Onset of islands in alloy growth with indium segregation

Premises and counting

I deposit In(x)Ga(1−x)As on GaAs and ask after how many monolayers the strain-driven islands start, if part of the indium refuses to be buried and rides on the growing surface.

One monolayer (ML) is the amount with as many group-III atoms as one lattice plane parallel to the surface has group-III sites. The film is coherent with the substrate until the islands start, so this site density is the same in every plane. All amounts below are in ML. The growth proceeds in steps n = 1, 2, 3, …, and each step delivers 1 ML of group-III atoms: x of indium and 1 − x of gallium, with 0 < x < 1.

My premises are these.

(a) Every arriving group-III atom stays. Nothing desorbs, and arsenic is supplied in the amount that the buried group-III atoms need.

(b) In each step the indium at the surface consists of what floated up from the step before plus what has just arrived. A fraction R of this sum floats up to the next step and the fraction 1 − R is buried. R is constant, with 0 < R < 1.

(c) Buried indium stays buried, and gallium is buried in the step in which it arrives.

(d) Islands start at the end of the first step that leaves a floating amount of at least c, with c > 0. The balance of strain and surface energies enters through this one parameter.

(e) The GaAs surface carries no indium at the start.

I write s_n for the floating amount at the end of step n, after burial. Premise (e) then reads s_0 = 0.

Step 1: the recursion

Before burial in step n the surface holds s_{n−1} + x of indium. By premise (b),

s_n = R (s_{n−1} + x).   (1)

The arriving indium is subject to the same division as the older floating indium. The first step therefore leaves s_1 = xR afloat, and not x.

Step 2: the floating amount

I look for the value S that equation (1) reproduces. From S = R(S + x) I get S(1 − R) = xR, so

S = xR/(1 − R).   (2)

Subtracting S = R(S + x) from equation (1) removes x:

s_n − S = R (s_{n−1} − S).

The distance from S shrinks by the factor R in each step. After n steps s_n − S = R^n (s_0 − S), and with s_0 = 0

s_n = S (1 − R^n) = xR (1 − R^n)/(1 − R).   (3)

The same result follows from the history of the atoms. The indium that arrived in step j has passed n − j + 1 divisions by the end of step n, so x R^(n−j+1) of it still floats. Summing over j from 1 to n gives

s_n = x (R + R² + … + R^n),   (4)

and this geometric sum is equation (3).

Step 3: where the rest of the indium is

Step n buries the amount

b_n = (1 − R)(s_{n−1} + x) = (1 − R) s_n/R = x (1 − R^n).   (5)

The first step buries x(1 − R), and b_n rises towards x. Summing equation (5) over the steps gives

b_1 + … + b_n = nx − x (R + … + R^n) = nx − s_n.   (6)

Buried and floating indium add up to nx, the amount delivered, as premise (a) demands.

Gallium adds 1 − x to what each step buries. Step n thus buries 1 − xR^n of group-III atoms, of which indium makes up the fraction

y_n = x (1 − R^n)/(1 − xR^n).   (7)

Since x < 1, the denominator exceeds 1 − R^n, so y_n < x: the buried alloy is poorer in indium than the flux. As n grows, R^n tends to 0 and y_n tends to x. The buried group-III atoms add up to n − s_n. My n therefore counts deposited monolayers, and the buried crystal is thinner than n monolayers by the floating amount.

Step 4: the condition for islands

By equation (4) each step adds the positive term xR^n to the floating amount, so s_n rises with n. By equation (3) it stays below S at every finite n and tends to S. This leaves two cases.

If S ≤ c, then s_n < S ≤ c for every n, and islands never start. In terms of the composition this is

x ≤ x_c, with x_c = c (1 − R)/R.   (8)

The equality belongs to this case, because s_n approaches S without reaching it.

If S > c, that is x > x_c, the floating amount passes c after a finite number of steps. To find it I let n in equation (3) take real values ν and set S(1 − R^ν) = c. Since c/S = x_c/x, this gives

R^ν = 1 − x_c/x.   (9)

The right side lies between 0 and 1, so its logarithm exists and is negative. Dividing by ln R, which is also negative, gives a positive number:

ν = ln[1 − c(1 − R)/(xR)] / ln R.   (10)

The function S(1 − R^ν) rises strictly with ν. Hence s_n ≥ c holds for the integers n ≥ ν and for no smaller ones. The islands start at the end of step

N = ⌈ν⌉,   (11)

the smallest integer not below ν. Equations (8), (10) and (11) are the result under premises (a) to (e).

Step 5: what the result contains

Effect of burial. By equation (4), s_N < Nx, because each power of R is below 1. With s_N ≥ c this gives N > c/x. The number c/x is what I would get if all indium floated. Equation (10) contains this limit: for R = 1 − ε with small ε, the numerator is −cε/x and the denominator −ε to first order, so ν tends to c/x as ε tends to 0. For R below 1, burial withholds Nx − s_N of the delivered indium from the surface.

Approach to the threshold. Equation (9) says that the relative excess (x − x_c)/x equals R^ν. Each time this excess shrinks by a factor R, ν grows by one monolayer. As x falls towards x_c, ν grows without bound, as the logarithm of x/(x − x_c) divided by ln(1/R). Differentiating equation (10) at fixed c and R gives

dν/dx = −x_c / [x (x − x_c) ln(1/R)].   (12)

The minus sign says that more indium in the flux lowers ν, so it never postpones the onset. The factor x − x_c in the denominator makes the slope diverge at the threshold.

Threshold in R. At fixed x and c, the condition xR > c(1 − R) can be solved for R:

R > R_c, with R_c = c/(c + x).   (13)

Every term of equation (4) rises with R, so stronger segregation never postpones the onset.

Films of finite thickness. If I stop after L steps, the film is free of islands when s_L < c, since s_n rises with n. Solving equation (3) for x turns this into

x < x_L, with x_L = x_c/(1 − R^L).   (14)

The bound x_L lies above x_c and falls towards it as L grows. A composition between x_c and x_L gives a film without islands through step L, although islands would start if the growth went on.

A surface that already carries indium. Suppose I replace premise (e) by s_0 = p, with 0 < p < c. The relation s_n − S = R^n (s_0 − S) becomes

s_n = (1 − R^n) S + R^n p,   (15)

a weighted mean of S and p. If S ≤ c, both S and p are at most c and p is below it, so the mean stays below c at every finite n. The threshold (8) is unchanged. If S > c, setting s_n = c gives R^ν' = (S − c)/(S − p), and with R^ν = (S − c)/S from equation (9)

ν − ν' = ln(1 − p/S)/ln R.   (16)

This is the number of monolayers that would have built up the amount p from a clean surface. The initial indium lowers ν by this number and leaves the threshold composition where it was.

Step 6: the moment of counting

The value of c belongs to a moment in the step. I have counted the floating indium after burial. Before burial the surface holds

u_n = s_{n−1} + x = s_n/R.   (17)

If islands needed u_n ≥ c instead, the condition would read s_n ≥ Rc. Replacing c by Rc in equations (8) and (10) gives the threshold c(1 − R) and the onset

ν_u = ln[1 − c(1 − R)/x] / ln R.   (18)

A value of c found with one convention must be multiplied or divided by R before it is used with the other.

Numerical illustration

I take In(x)Ga(1−x)As on GaAs with x = 0.3 at 500 °C, and R = 0.8 for this temperature.  For the floating amount that islands need I assume c = 0.9 ML, counted after burial. The numbers below are those of the model with this assumed c. I set the deposition rate to 0.5 ML per second.

The floating amount tends to S = 1.20 ML, which exceeds c. The threshold composition is x_c = 0.225, below the x of the flux, and the threshold in R is R_c = 0.750, below the R of the setting. Both comparisons say that islands start.

Above x_c the floating amount crosses c, and it does so later the closer x lies to x_c; at x_c it only approaches c, and below x_c it levels off under it. The curves show S(1 − R^ν) against the deposited amount ν for five compositions of the flux, with R = 0.8 and c = 0.9 ML held fixed. Each crossing marks the ν of equation (10), and the islands start at the end of the step given by equation (11).

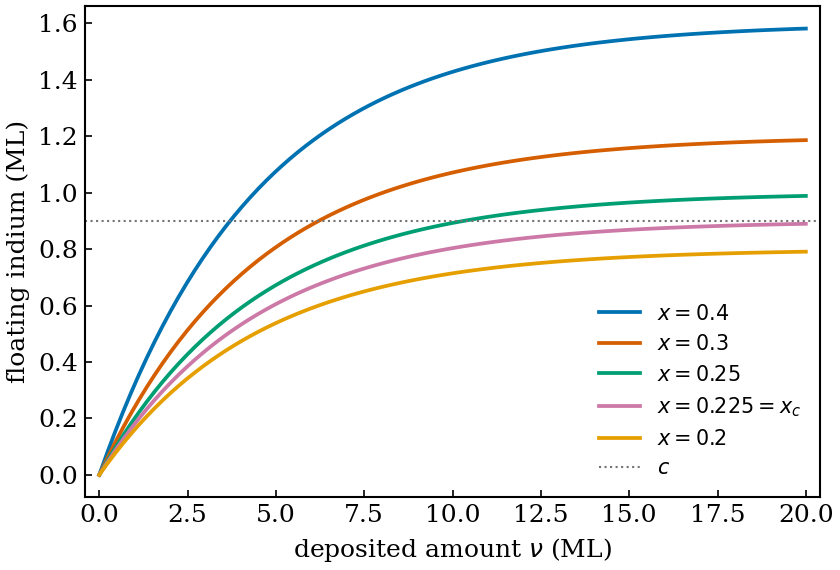

Equation (10) gives ν = 6.21, so the islands start at the end of step N = 7. The neighbouring steps confirm it:

after step 6: s = 0.885 ML, below c
after step 7: s = 0.948 ML, above c

At the chosen rate this step ends 14 s after the start of the deposition. If all indium floated, the amount c would be reached after c/x = 3 ML.

By the end of step N the flux has delivered 2.10 ML of indium. Of this, 0.948 ML floats and 1.15 ML is buried. The last step buries an alloy with the indium fraction y_N = 0.253, below the x of the flux.

From equation (12), raising x by 0.01 shifts ν by −0.448 to first order. For a film of L = 10 steps, equation (14) gives x_L = 0.252: compositions below this value stay free of islands to the end of the film.

If the same number c referred to the surface before burial, equation (18) would give ν_u = 4.11 and an onset at the end of step 5. With the stated convention, the islands of this model alloy start at the end of monolayer 7.